\section*{How the shielding above a graphene flake responds to change}

A proton of an H$_2$ or CH$_4$ molecule adsorbed above graphene feels the applied magnetic field together with the field of the moments induced in the sheet. We derive this contribution for a model sheet and then change one condition at a time. At each question, predict the sign and size before reading on.

\subsection*{Model and conventions}

We use SI units and represent each carbon ring by one magnetic group. Its magnetizability is the second derivative of its energy, $\xi_{\alpha\beta}=-\partial^2E/\partial B_\alpha\partial B_\beta$ at zero field, so a uniform field $\mathbf B$ induces the moment $\mathbf m=\boldsymbol\xi\mathbf B$. The group is axial about the sheet normal $\mathbf e$, which is the $z$ axis:
\begin{equation}
\boldsymbol\xi=\xi_\perp\mathbf 1+\Delta\xi\,\mathbf e\mathbf e^{T},\qquad \Delta\xi=\xi_\parallel-\xi_\perp .
\end{equation}
We make three premises. Each group acts as a point dipole, which is what ``distant'' means here. It responds linearly to the applied field and not to the fields of other groups. Adsorption leaves the molecule's own shielding unchanged, so the sheet's contribution adds to it.

That contribution is the tensor $\boldsymbol\sigma$ in the induced field $\mathbf B'=-\boldsymbol\sigma\mathbf B$ at the proton. Its average over all directions of the applied field is $\sigma_{\rm iso}=\frac13\operatorname{tr}\boldsymbol\sigma$, and a positive value means shielding. We assume $\Delta\xi=-1.0 \times 10^{-27}$~J/T$^2$ and a height $z=0.3$~nm above the sheet. All numerical results belong to this model.

\subsection*{The starting point: one ring}

\textbf{Predict.} The proton lies on the axis of a single group with $\xi_\perp=0$ and $\Delta\xi<0$. Is it shielded?

\textbf{Reason.} A field along the axis induces an opposing moment, and the field on a dipole's axis is parallel to its moment. Fields in the plane induce nothing. Expect shielding, of order $\mu_0|\Delta\xi|/(4\pi z^3)$.

\textbf{Calculate.} At distance $R$ along a unit vector $\mathbf n$, the dipole field is $\mathbf B'=\mu_0(3\mathbf n\mathbf n^T-\mathbf 1)\mathbf m/(4\pi R^3)$. Therefore
\begin{equation}\label{eq:tensor}
\boldsymbol\sigma=\frac{\mu_0}{4\pi R^3}\,(\mathbf 1-3\mathbf n\mathbf n^T)\,\boldsymbol\xi .
\end{equation}
With $\cos\theta=\mathbf n\cdot\mathbf e$, the matrix product has the trace $(3\xi_\perp+\Delta\xi)-3(\xi_\perp+\Delta\xi\cos^2\theta)$. This gives the McConnell equation,
\begin{equation}\label{eq:mcconnell}
\sigma_{\rm iso}=\frac{\mu_0\,\Delta\xi\,(1-3\cos^2\theta)}{12\pi R^3}.
\end{equation}
On the axis,
\begin{equation}\label{eq:axis}
\sigma_{\rm iso}=\sigma_0=-\frac{\mu_0\Delta\xi}{6\pi z^3},
\end{equation}
which is $2.47$~ppm of shielding.

\subsection*{Change 1: add an isotropic response}

\textbf{Predict.} Both $\xi_\parallel$ and $\xi_\perp$ change by the same negative amount $\xi_0$. Does this more diamagnetic group shield more?

\textbf{Reason.} The added moment has the same size for every field direction. Its field at the proton, projected on the moment, is $+2$ units for a moment along $\mathbf n$ and $-1$ unit for each of the two perpendicular directions. Expect cancellation.

\textbf{Calculate.} Since $\Delta\xi$ is unchanged, so is Eq.~\eqref{eq:mcconnell}, and an isotropic group gives $\sigma_{\rm iso}=0$. The tensor does change: on the axis, by Eq.~\eqref{eq:tensor}, $\xi_0=\Delta\xi$ adds $3\sigma_0$ to $\sigma_{zz}$ and $-3\sigma_0/2$ to each of $\sigma_{xx}$ and $\sigma_{yy}$.

\subsection*{Change 2: slide sideways}

\textbf{Predict.} The proton moves a distance $\rho$ off the axis at fixed height. Can it become deshielded, and how strongly?

\textbf{Reason.} Equation~\eqref{eq:mcconnell} changes sign on the cone $\cos^2\theta=1/3$, or $\theta=54.7^\circ$. Outside the cone $R>\sqrt3\,z$, and the angular factor is at most 1, against a magnitude of 2 on the axis. Expect deshielding below $\sigma_0/(6\sqrt3)$, which is less than a tenth of $\sigma_0$.

\textbf{Calculate.} Put $s=\rho/z$, so that $R^2=z^2(1+s^2)$ and $\cos^2\theta=1/(1+s^2)$. Then
\begin{equation}\label{eq:profile}
\sigma_{\rm iso}=\sigma_0\,g(s),\qquad
g(s)=\frac{1-s^2/2}{(1+s^2)^{5/2}},\qquad
g'(s)=\frac{3s(s^2-4)}{2(1+s^2)^{7/2}} .
\end{equation}
The shielding vanishes at $\rho=\sqrt2\,z=0.424$~nm. Its minimum, at $\rho=2z$, is $-\sigma_0/5^{5/2}=-0.0442$~ppm.

\subsection*{Change 3: turn the molecule, then exchange it}

\textbf{Predict.} Centre a rigid H$_2$ molecule, of assumed bond length $d=0.07$~nm, on the axis at height $z$. Which has the larger mean proton shielding, the upright molecule or the flat one?

\textbf{Reason.} Upright, the lower proton gains more than the upper one loses, because $z^{-3}$ is convex. Flat, both protons lie off the axis and lose shielding. The means are even in $u=d/(2z)$, so expect changes of order $u^2$.

\textbf{Calculate.} Equations~\eqref{eq:axis} and \eqref{eq:profile} give
\begin{equation}
\begin{aligned}
\sigma_{\rm up}&=\frac{\sigma_0}{2}\left[(1-u)^{-3}+(1+u)^{-3}\right]=\sigma_0(1+6u^2+\dots),\\
\sigma_{\rm flat}&=\sigma_0\,g(u)=\sigma_0(1-3u^2+\dots).
\end{aligned}
\end{equation}
The closed forms yield $2.68$~ppm upright and $2.37$~ppm flat.

\textbf{Predict.} Let the molecule tumble uniformly. Then replace it by a tumbling CH$_4$ with the same centre and an assumed C--H distance of $0.11$~nm. Does the larger molecule see a different shielding?

\textbf{Reason.} One upright and two flat orientations cancel at order $u^2$, since $6-3-3=0$. Expect no change at this order.

\textbf{Calculate.} For the uniform average over all orientations, the cancellation holds to all orders. We have $(1-3\cos^2\theta)/R^3=-\partial^2(1/R)/\partial z^2$, so $\sigma_{\rm iso}$ obeys Laplace's equation away from the group. By the mean value theorem, its average over a sphere that leaves the group outside equals its value at the centre. Each proton samples such a sphere, because $d/2$ and the C--H distance are both smaller than $z$. Both molecules therefore receive $\sigma_0=2.47$~ppm.

\subsection*{Change 4: enlarge the flake}

Replace the single ring by a disc of radius $a$, with the proton at height $z$ above its centre. Spread the groups uniformly, one per assumed area $A=0.05$~nm$^2$, and assume that $\Delta\xi$ is independent of $a$. The anisotropy per area is $\kappa=\Delta\xi/A$.

\textbf{Predict.} Does the shielding keep growing with $a$?

\textbf{Reason.} Groups with $\rho<\sqrt2\,z$ shield and those farther out deshield, so expect a maximum at $a=\sqrt2\,z$. By Change 1 we may set $\xi_\perp=0$. The disc is then a uniform layer of normal moments, equivalent to a current $I=\kappa B_z$ around its rim. This current produces $\mu_0I/(2a)$ at the centre. Averaging over three field directions, expect $-\mu_0\kappa/(6a)$ for $a\gg z$.

\textbf{Calculate.} Sum Eq.~\eqref{eq:mcconnell} over annuli of area $2\pi\rho\,d\rho$ and call the result $S(a)$:
\begin{equation}\label{eq:disc}
S(a)=\frac{\mu_0\kappa}{6}\int_0^a\frac{\rho\,(\rho^2-2z^2)}{(\rho^2+z^2)^{5/2}}\,d\rho
=-\frac{\mu_0\kappa}{6}\,\frac{a^2}{(a^2+z^2)^{3/2}} .
\end{equation}
The maximum is $S(\sqrt2\,z)=-\mu_0\kappa/(9\sqrt3\,z)=5.37$~ppm. For $a=5$~nm the shielding is $0.833$~ppm, against the rim estimate of $0.838$~ppm. This flake shields less than a single ring does. As $a\to\infty$, $S$ tends to zero: the outer groups cancel the inner ones.

A single maximum, at $a=\sqrt2\,z=0.424$~nm, separates the rise of $S(a)$ from its slow decay, plotted here on logarithmic axes for $z=0.3$~nm and fixed $\kappa$. Beyond the maximum the curve approaches the rim estimate $-\mu_0\kappa/(6a)$ from below and falls under the single-ring value $\sigma_0=2.47$~ppm. For radii comparable to $z$ or smaller, the rim estimate is far too large.

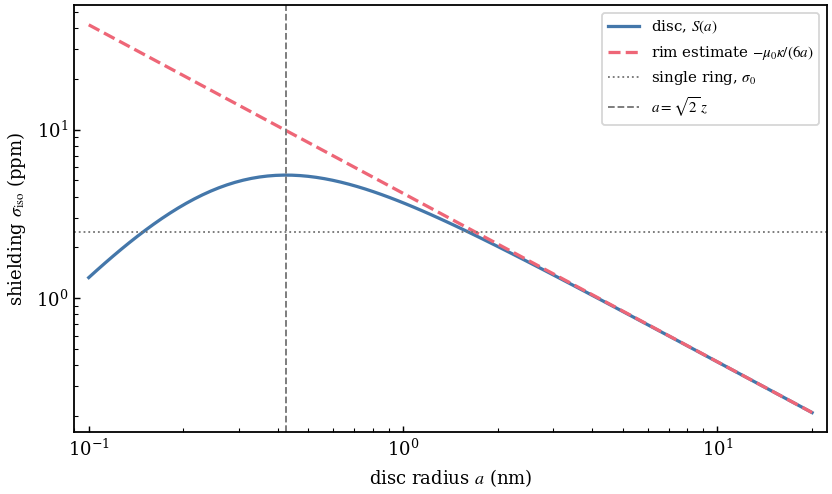

\subsection*{Change 5: lift the proton}

\textbf{Predict.} The height increases by $10$\%. Is the relative loss the same above the single ring and above the flake of radius $5$~nm?

\textbf{Reason.} Above the ring the law $z^{-3}$ suggests a loss of roughly $30$\%. Above the flake the equivalent current lies at distance $\sqrt{a^2+z^2}$, whose relative change is much smaller. Expect a much smaller loss.

\textbf{Calculate.} Equations~\eqref{eq:axis} and \eqref{eq:disc} give
\begin{equation}
\frac{\partial\ln\sigma_0}{\partial\ln z}=-3,\qquad
\frac{\partial\ln S}{\partial\ln z}=-\frac{3z^2}{a^2+z^2}.
\end{equation}
Evaluating $\sigma_0$ and $S$ at the new height, we find losses of $24.9$\% above the ring and $0.11$\% above the flake.

\subsection*{Change 6: open a pore}

\textbf{Predict.} Return to the original height and cut a central pore of radius $b=0.4$~nm in the same flake. Assume that the remaining groups keep their magnetizability. What sign has the shielding now?

\textbf{Reason.} Since $b$ is slightly below $\sqrt2\,z$, every removed group was shielding, and the loss is close to the maximum of $S$. That maximum exceeds the shielding by the whole flake. Expect the sign to reverse.

\textbf{Calculate.} The contributions add, so
\begin{equation}
\sigma_{\rm iso}=S(a)-S(b)
=-\frac{\mu_0\kappa}{6}\left[\frac{a^2}{(a^2+z^2)^{3/2}}-\frac{b^2}{(b^2+z^2)^{3/2}}\right].
\end{equation}
The pore takes the proton from $0.833$~ppm to $-4.53$~ppm. In the infinite model sheet, which contributes zero when intact, the same pore gives $-S(b)=-5.36$~ppm.